# Does bias move the barrier? A minority-carrier MIS tunnel diode with strong inversion

Take a Mg/SiO$_2$/p-Si diode whose silicon surface is strongly inverted. Its electron current can be written for a fixed surface barrier. This guide finds where that premise enters, lets the barrier move, and computes the first correction. At each **Predict** line, stop and answer before reading on.

## Conventions

- $V>0$ is forward bias: the p-Si is positive with respect to the metal. Current from silicon to metal counts as positive.
- $q>0$ is the elementary charge, and $v=qV/kT$.
- $q\phi_n$ is the conduction-band edge at the silicon surface minus the metal Fermi level $E_{FM}$.
- Charges, capacitances and currents are per unit area.

The premises are Boltzmann statistics, full ionisation, low injection, a neutral base much longer than the electron diffusion length $L_n$, and no recombination in the depletion layer. Both quasi-Fermi levels are flat across that layer. The tunnel factors $\theta_n,\theta_p$ do not change with bias.

## Step 1: two electron currents in series

Electrons tunnel from metal to silicon at the rate

$$J_T=A_n^*T^2\theta_n e^{-q\phi_n/kT}.$$

Let the surface electron quasi-Fermi level be $E_{Fn}$, and that of the holes $E_{Fp}=E_{FM}-qV$. With $u=e^{(E_{Fn}-E_{Fp})/kT}$, the return flow from silicon to metal is $J_Tue^{-v}$. The net tunnel current must equal the diffusion current in the base:

$$J_T(1-ue^{-v})=J_d(u-1),\qquad J_d=\frac{qD_nn_i^2}{N_AL_n}.$$

**Predict:** what limits the current when $J_T$ is very large?

Solving for $u$ gives

$$u=\frac{J_T+J_d}{J_d+J_Te^{-v}},\qquad J_n=\frac{J_d(e^v-1)}{1+(J_d/J_T)e^v}.$$

For $J_de^v\ll J_T$ the current is $J_d(e^v-1)$: diffusion in the silicon limits it, and $\phi_n$ drops out.

Holes face the barrier $E_g-q\phi_n$ as seen from the metal. Their current is

$$J_p=J_h(e^v-1),\qquad J_h=A_p^*T^2\theta_p e^{-(E_g-q\phi_n)/kT}.$$

Call the diode minority type when $J_n>J_p$ in forward bias. This requires

$$J_d>J_h\left(1+\frac{J_d}{J_T}e^v\right),$$

which reduces to $J_d>J_h$ when $J_de^v\ll J_T$.

## Step 2: locate the assumption

**Predict:** which quantities hide the fixed barrier?

They are $J_T$ and $J_h$, which contain $\phi_n$; $J_d$ does not. The elimination of $u$ was done at one bias and used no derivative with respect to $V$. The formulas therefore survive if $\phi_n$ is replaced by $\phi_n(V)$. What remains is to find that function.

## Step 3: let the oxide field respond

Let $C_i$ be the oxide capacitance and $Q_s$ the magnitude of the negative charge in the silicon. With no charge in the oxide or at its interfaces, the field points from metal to silicon and raises the electron energy on the silicon side:

$$\phi_n=\phi_f+\frac{Q_s}{C_i}.$$

Here $\phi_f$ is the barrier at zero oxide field, a constant. The band bending is

$$\psi_s=\frac{E_g}{q}-V_p-V-\phi_n,\qquad V_p=\frac{kT}{q}\ln\frac{N_v}{N_A}.$$

**Predict:** does forward bias raise or lower $\phi_n$?

Forward bias reduces the band bending and with it the depletion charge. The oxide field weakens, so $\phi_n$ falls. The inversion layer opposes the change, because a lower $\phi_n$ brings in more electrons.

To quantify this, take $J_de^v\ll J_T$. Then $J_n\ll J_T$, the surface electrons share the metal's Fermi level, and their density is

$$n_s=N_ce^{-q\phi_n/kT}.$$

Integrate Poisson's equation once from the neutral bulk to the surface, with acceptors, holes and electrons included. Dropping terms smaller by $e^{-q\psi_s/kT}$ leaves

$$Q_s^2=2\varepsilon_s kT\left[N_A\left(\frac{q\psi_s}{kT}-1\right)+n_s\right],$$

where $\varepsilon_s$ is the silicon permittivity.

## Step 4: the first correction

Differentiate the charge:

$$Q_s\,dQ_s=\varepsilon_sq\,(N_A\,d\psi_s-n_s\,d\phi_n).$$

Insert $dQ_s=C_i\,d\phi_n$ and $d\psi_s=-dV-d\phi_n$, then collect terms:

$$\frac{d\phi_n}{dV}=-\gamma,\qquad \gamma=\frac{N_A}{N_A+n_s+N_i},\qquad N_i=\frac{C_iQ_s}{q\varepsilon_s}.$$

Two terms hold the barrier in place: $n_s$ for the inversion layer and $N_i$ for the oxide.

**Predict:** what happens to $\gamma$ as the oxide is made thicker, if the zero-bias barrier is kept the same and $J_de^v\ll J_T$ still holds?

$N_i$ falls with $C_i$, so $\gamma$ rises. Since $N_i>0$, it stays below $N_A/(N_A+n_s)$ at every thickness for which $J_de^v\ll J_T$. Strong inversion, taken here as $n_s>N_A$, keeps this bound below $1/2$.

Evaluate $\gamma$ at zero bias and mark zero-bias values by a subscript 0. To first order in $V$, $\phi_n=\phi_{n0}-\gamma V$, so

$$J_T=J_{T0}e^{\gamma v},\qquad J_h=J_{h0}e^{-\gamma v}.$$

The corrected currents are

$$J_n=\frac{J_d(e^v-1)}{1+(J_d/J_{T0})e^{(1-\gamma)v}},\qquad J_p=J_{h0}e^{-\gamma v}(e^v-1).$$

**Predict:** which current changes by the larger fraction?

The hole current changes by the fraction $-(1-e^{-\gamma v})$. For electrons, expand in the small ratio $a=J_de^v/J_{T0}$:

$$\frac{\Delta J_n}{J_n}=a\,(1-e^{-\gamma v}).$$

The electron correction has the opposite sign and is smaller by the factor $a$.

## Step 5: put in numbers

The silicon band gap is 1.12 eV at 300 K (compiled value, Wing 2021), and its static dielectric constant is 11.7 (compiled value, Ioffe Institute). The other entries below define a model diode; the results belong to that model.

| Quantity | Value | Status |
|---|---:|---|
| Temperature | 300 K | given |
| Forward bias | 0.4 V | given |
| Zero-bias barrier $\phi_{n0}$ | 0.1 V | assumed |
| Acceptor density $N_A$ | 10¹⁶ cm⁻³ | assumed |
| Densities of states $N_c$, $N_v$ | 3 × 10¹⁹, 2 × 10¹⁹ cm⁻³ | assumed |
| Oxide thickness | 1.5 nm | assumed |
| Oxide relative permittivity | 3.9 | assumed |
| $A_n^*=A_p^*$ | 100 A cm⁻² K⁻² | assumed |
| $\theta_n=\theta_p$ | 10⁻⁶ | assumed |
| $D_n$ | 30 cm²/s | assumed |
| $L_n$ | 100 µm | assumed |

The intrinsic density follows from $n_i^2=N_cN_ve^{-E_g/kT}$.

First check the regime. The surface electron density is 6.27 × 10¹⁷ cm⁻³, above $N_A$, so the surface is strongly inverted. The current scales are $J_d=$ 4.41 × 10⁻¹² A/cm², $J_{T0}=$ 0.188 A/cm² and $J_{h0}=$ 6.59 × 10⁻¹⁷ A/cm². At the chosen bias $a=$ 1.23 × 10⁻⁴, which justifies the shared Fermi level used in Step 3. Since $J_d>J_{h0}$, the model diode is minority type.

**Predict:** does the inversion layer or the oxide do more to hold the barrier?

The oxide term is $N_i=$ 1.24 × 10¹⁸ cm⁻³, larger than $n_s$. Together they give

$$\gamma=\frac{N_A}{N_A+n_s+N_i}=\ $$ 0.00532.

The upper bound $N_A/(N_A+n_s)$ at the same zero-bias barrier is 0.0157.

At the chosen bias, the first-order barrier reduction is 2.13 mV. Solving the charge balance numerically at full bias, with the difference between $E_{Fn}$ and $E_{FM}$ retained, gives 2.14 mV.

| Effect of the moving barrier | Value |
|---|---:|
| Hole current, fixed barrier | 3.46 × 10⁻¹⁰ A/cm² |
| Hole current, moving barrier | 3.18 × 10⁻¹⁰ A/cm² |
| Fractional fall of the hole current | 0.0790 |
| Fractional rise of the electron current | 9.73 × 10⁻⁶ |

The moving barrier therefore strengthens the minority character: it lowers the hole current and slightly raises the electron current. The ratio $J_n/J_p$ grows by nearly the factor $e^{\gamma v}=$ 1.09.

## Try one change yourself

Double the oxide thickness to 3.00 nm, but keep the same $\phi_{n0}$ and $N_A$, and keep $J_de^v\ll J_T$. **Predict:** does $\gamma$ double?

At zero bias $Q_s$ depends on $\phi_{n0}$ and $N_A$, so it stays the same. $C_i$ halves, and so does $N_i$. But $N_A+n_s$ is unchanged, so the denominator does not halve. The new value is $\gamma=$ 0.00795, less than twice the old one: the inversion layer continues to hold the barrier as the oxide's grip weakens.

The plot compares $\gamma$ with its upper bound $N_A/(N_A+n_s)$ as the oxide thickness varies, with $\phi_{n0}=$ 0.1 V, $N_A=$ 10¹⁶ cm⁻³ and $T=$ 300 K held fixed and $J_de^v\ll J_T$ assumed throughout. A thicker oxide brings $\gamma$ closer to the bound, but the curve flattens as it rises. Between the two marked thicknesses $\gamma$ therefore grows by a factor of only 1.49.

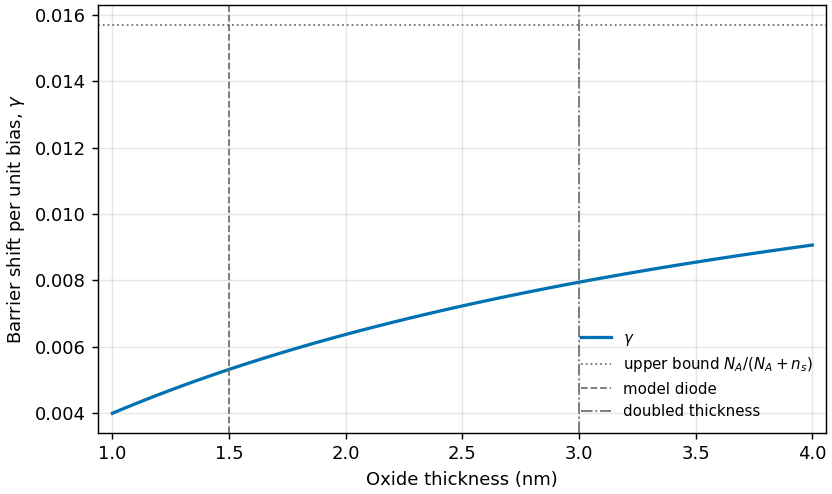

